\textbf{Student:} A phase-shifting absorber on an EUV mask should return light in antiphase with the bare mirror. Its thickness sets the phase, and absorption sets the brightness. Why should the two be tied together?

\textbf{Lecturer:} Because one thickness controls both. Here are the premises. A plane wave of vacuum wavelength $\lambda$ arrives at angle $\theta$ from the surface normal. The time factor is $e^{-i\omega t}$. The absorber is a flat, homogeneous, isotropic, nonmagnetic layer of thickness $h$, extended enough sideways that its edges play no part. Its index is
\begin{equation}
n = 1-\delta+ik,\qquad \delta>0,\quad k>0 ,
\label{index}
\end{equation}
so a wave $e^{2\pi i n z/\lambda}$ travelling along $+z$ decays. The same multilayer mirror lies under the absorber and under the open area, where vacuum fills the height $h$. Reflections at the two absorber faces are neglected, and each face transmits with amplitude 1.

\textbf{Student:} The mirror under the absorber is not illuminated from vacuum. Why should it reflect as the bare one does?

\textbf{Lecturer:} Insert a vacuum gap of zero thickness between absorber and mirror. The tangential fields pass through it unchanged, so the optical problem is the same. Translation symmetry along the surface conserves the tangential wave-vector component $(2\pi/\lambda)\sin\theta$. In the gap the wave therefore travels at angle $\theta$ again, and the mirror answers with the same amplitude $r_M$ in both areas. The reflection between gap and absorber belongs to the face reflections that we have neglected.

\textbf{Student:} Then what remains is propagation through the height $h$, down and up.

\textbf{Lecturer:} Yes. In the absorber the squared wave-vector components add up to $(2\pi n/\lambda)^2$. Write the normal component as $(2\pi/\lambda)q$. Then
\begin{equation}
q=\sqrt{n^2-\sin^2\theta},\qquad \operatorname{Im}q>0 ,
\label{q}
\end{equation}
where the sign of the root makes the downward wave decay. In vacuum the corresponding number is $\cos\theta$. Refer both reflected waves to the plane of the absorber's top face. Each crosses the height $h$ twice, so
\begin{equation}
r_{\rm abs}=r_M\,e^{4\pi i hq/\lambda},\qquad
r_{\rm bare}=r_M\,e^{4\pi i h\cos\theta/\lambda}.
\label{amplitudes}
\end{equation}
The mirror cancels in the ratio:
\begin{equation}
\rho=\frac{r_{\rm abs}}{r_{\rm bare}}
=\exp\!\left[\frac{4\pi i h}{\lambda}\,(q-\cos\theta)\right].
\label{ratio}
\end{equation}

\textbf{Student:} I object to the phase. Take $k=0$ and let $\theta_t$ be the refracted angle. The ray inside has length $h/\cos\theta_t$, so one pass should give the optical path $nh/\cos\theta_t$. Your $q$ gives $nh\cos\theta_t$.

\textbf{Lecturer:} Your ray leaves the layer at a point displaced sideways by $h\tan\theta_t$. We compare phases at the same lateral position, so the path $h\tan\theta_t\sin\theta$ belonging to that displacement has to be subtracted. With Snell's law, $\sin\theta=n\sin\theta_t$,
\begin{equation}
\frac{nh}{\cos\theta_t}-h\tan\theta_t\sin\theta
=nh\,\frac{1-\sin^2\theta_t}{\cos\theta_t}
=nh\cos\theta_t=hq .
\label{path}
\end{equation}
The two descriptions agree once they refer to the same point.

\textbf{Student:} Fine. But $q$ is a complex square root. How do $\delta$ and $k$ separate?

\textbf{Lecturer:} Put $\eta=\delta-ik$, so that $n=1-\eta$. Then
\begin{equation}
q=\sqrt{\cos^2\theta-2\eta+\eta^2}.
\label{qeta}
\end{equation}
For $|\eta|\ll\cos^2\theta$, expand the root to first order in $\eta$:
\begin{equation}
q-\cos\theta\simeq-\frac{\eta}{\cos\theta}
=-\frac{\delta}{\cos\theta}+\frac{ik}{\cos\theta}.
\label{first}
\end{equation}
Insert this into \eqref{ratio}:
\begin{equation}
\rho\simeq
\exp\!\left(-\frac{4\pi i h\delta}{\lambda\cos\theta}\right)
\exp\!\left(-\frac{4\pi hk}{\lambda\cos\theta}\right).
\label{split}
\end{equation}
The first factor is a pure phase and the second a pure attenuation. Call the size of the phase $\Phi=4\pi h\delta/(\lambda\cos\theta)$. Setting $\Phi=\pi$ gives the smallest thickness for antiphase,
\begin{equation}
h_\pi\simeq\frac{\lambda\cos\theta}{4\delta}.
\label{thickness}
\end{equation}

\textbf{Student:} The second factor in \eqref{split} already contains both passes. Is it the reflectance?

\textbf{Lecturer:} It is the amplitude after both passes. Reflectance is the squared modulus, which doubles the exponent. Call the reflectance relative to the bare mirror $\mathcal R=|\rho|^2$. Eliminating $h$ in favour of $\Phi$ gives
\begin{equation}
\mathcal R\simeq\exp\!\left(-\frac{8\pi hk}{\lambda\cos\theta}\right)
=\exp\!\left(-\frac{2k}{\delta}\,\Phi\right).
\label{phi}
\end{equation}
At $\Phi=\pi$ this becomes
\begin{equation}
\boxed{\;\mathcal R_\pi\simeq e^{-2\pi k/\delta}\;}
\label{result}
\end{equation}

\textbf{Student:} Both $\lambda$ and $\theta$ have vanished. Does one finished mask then keep its antiphase at every wavelength?

\textbf{Lecturer:} No. Equation \eqref{result} compares absorbers whose thickness is chosen anew by \eqref{thickness} for each $\lambda$ and $\theta$. At given $\delta$ and $k$, a longer wavelength needs a proportionally thicker layer, while the loss per unit thickness falls in the same proportion. The angle cancels in the same way, since $1/\cos\theta$ multiplies both phase and loss. Wavelength remains through $\delta(\lambda)$ and $k(\lambda)$. For a finished mask $h$ is fixed, $\Phi$ varies with $\lambda$ and $\theta$, and \eqref{phi} is the formula to use.

\textbf{Student:} Could a thicker layer, with a phase of $3\pi$, be brighter?

\textbf{Lecturer:} Put $\Phi=(2m+1)\pi$ with $m=0,1,2,\dots$ into \eqref{phi}. The reflectance becomes $\mathcal R_\pi^{\,2m+1}$. Since $\mathcal R_\pi<1$, it falls as $m$ grows, and the thinnest solution is the brightest.

\textbf{Student:} You still truncated a square root. I want the error.

\textbf{Lecturer:} Keep the root first. If $\operatorname{Re}q<\cos\theta$, the phase condition in \eqref{ratio} reads $4\pi h(\cos\theta-\operatorname{Re}q)/\lambda=\pi$, and the squared modulus follows:
\begin{equation}
h_\pi=\frac{\lambda}{4(\cos\theta-\operatorname{Re}q)},\qquad
\mathcal R_\pi=\exp\!\left(-\frac{2\pi\operatorname{Im}q}{\cos\theta-\operatorname{Re}q}\right).
\label{full}
\end{equation}
Now carry the expansion of \eqref{qeta} one order further:
\begin{equation}
q=\cos\theta-\frac{\eta}{\cos\theta}
-\frac{\sin^2\theta}{2\cos^3\theta}\,\eta^2+O(\eta^3).
\label{second}
\end{equation}
With $\eta^2=\delta^2-k^2-2i\delta k$, the two parts needed in \eqref{full} are, to second order,
\begin{align}
\cos\theta-\operatorname{Re}q&\simeq\frac{\delta}{\cos\theta}
\left[1+\frac{\delta^2-k^2}{2\delta}\tan^2\theta\right],\\
\operatorname{Im}q&\simeq\frac{k}{\cos\theta}
\left[1+\delta\tan^2\theta\right].
\end{align}
Divide the second line by the first and keep the leading correction:
\begin{equation}
\frac{\operatorname{Im}q}{\cos\theta-\operatorname{Re}q}
\simeq\frac{k}{\delta}\left[1+\frac{\delta^2+k^2}{2\delta}\tan^2\theta\right].
\label{correction}
\end{equation}
The correction makes the absorber slightly darker and vanishes at normal incidence. There $q=n$, so \eqref{full} reduces to \eqref{thickness} and \eqref{result} without any expansion in $\delta$ or $k$.

\textbf{Student:} That leaves the reflections from the absorber faces. Can you at least size one of them?

\textbf{Lecturer:} Take the top face and s polarisation, with the electric field parallel to the surface. Continuity of the tangential fields gives $1+r_1=t_1$ and $\cos\theta\,(1-r_1)=q\,t_1$, hence
\begin{equation}
r_1=\frac{\cos\theta-q}{\cos\theta+q}.
\label{fresnel}
\end{equation}
This wave adds to the retained one, whose modulus is $|r_M|\sqrt{\mathcal R_\pi}$. Define
\begin{equation}
f=\frac{|r_1|}{|r_M|\sqrt{\mathcal R_\pi}} .
\label{f}
\end{equation}
For $f<1$, the triangle inequality confines the relative reflectance with this one wave added to the interval
\begin{equation}
\mathcal R_\pi(1-f)^2\le\mathcal R\le\mathcal R_\pi(1+f)^2 .
\label{band}
\end{equation}
The phase of $r_M$ decides where in the interval it lies. Neglecting the top-face wave thus requires $f\ll1$, a condition separate from $|\eta|\ll\cos^2\theta$.

\textbf{Student:} Let us put in numbers for a platinum--molybdenum alloy absorber.

\textbf{Lecturer:} We take a model layer standing for such an alloy, with assumed optical constants $\delta=0.09$ and $k=0.03$. The wavelength is 13.5 nm and the angle of incidence 6 degrees. Equation \eqref{thickness} gives
\begin{equation}
h_\pi\simeq 37.3\ \text{nm},
\end{equation}
and \eqref{result} gives
\begin{equation}
\mathcal R_\pi\simeq e^{-2\pi k/\delta}=0.123.
\end{equation}
The model absorber therefore returns 12.3 percent of the bare mirror's intensity, in antiphase.

\textbf{Student:} And the two errors I asked about?

\textbf{Lecturer:} The unexpanded formula \eqref{full} gives a lower reflectance, and the expanded value exceeds it by 0.14 percent. For the top face, assume a bare-mirror reflectance $|r_M|^2=0.65$. Then $|r_1|=0.050$ and $f=0.18$, and \eqref{band} runs from 0.083 to 0.17. In this model the top-face wave can change the reflectance by more than the expansion does. The value 0.123 is the result under the stated premise that face reflections are neglected.

Compare the reflectance \eqref{result} with the two limits \eqref{band} set by the top-face wave, plotted against $k$ for $\delta=0.09$, an angle of incidence of 6 degrees and $|r_M|^2=0.65$. On the logarithmic scale the reflectance falls along a straight line, while the limits spread further from it as $k$ grows. The darker the absorber, the more the neglected wave matters relative to the light it returns.

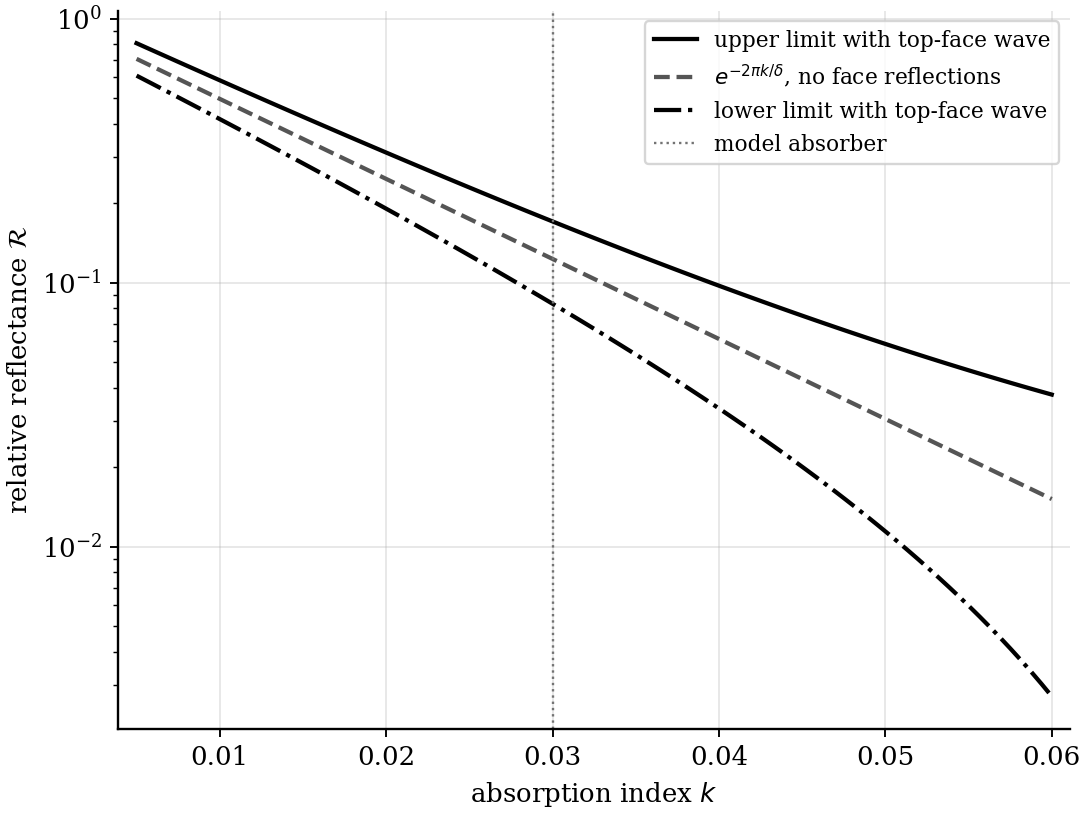

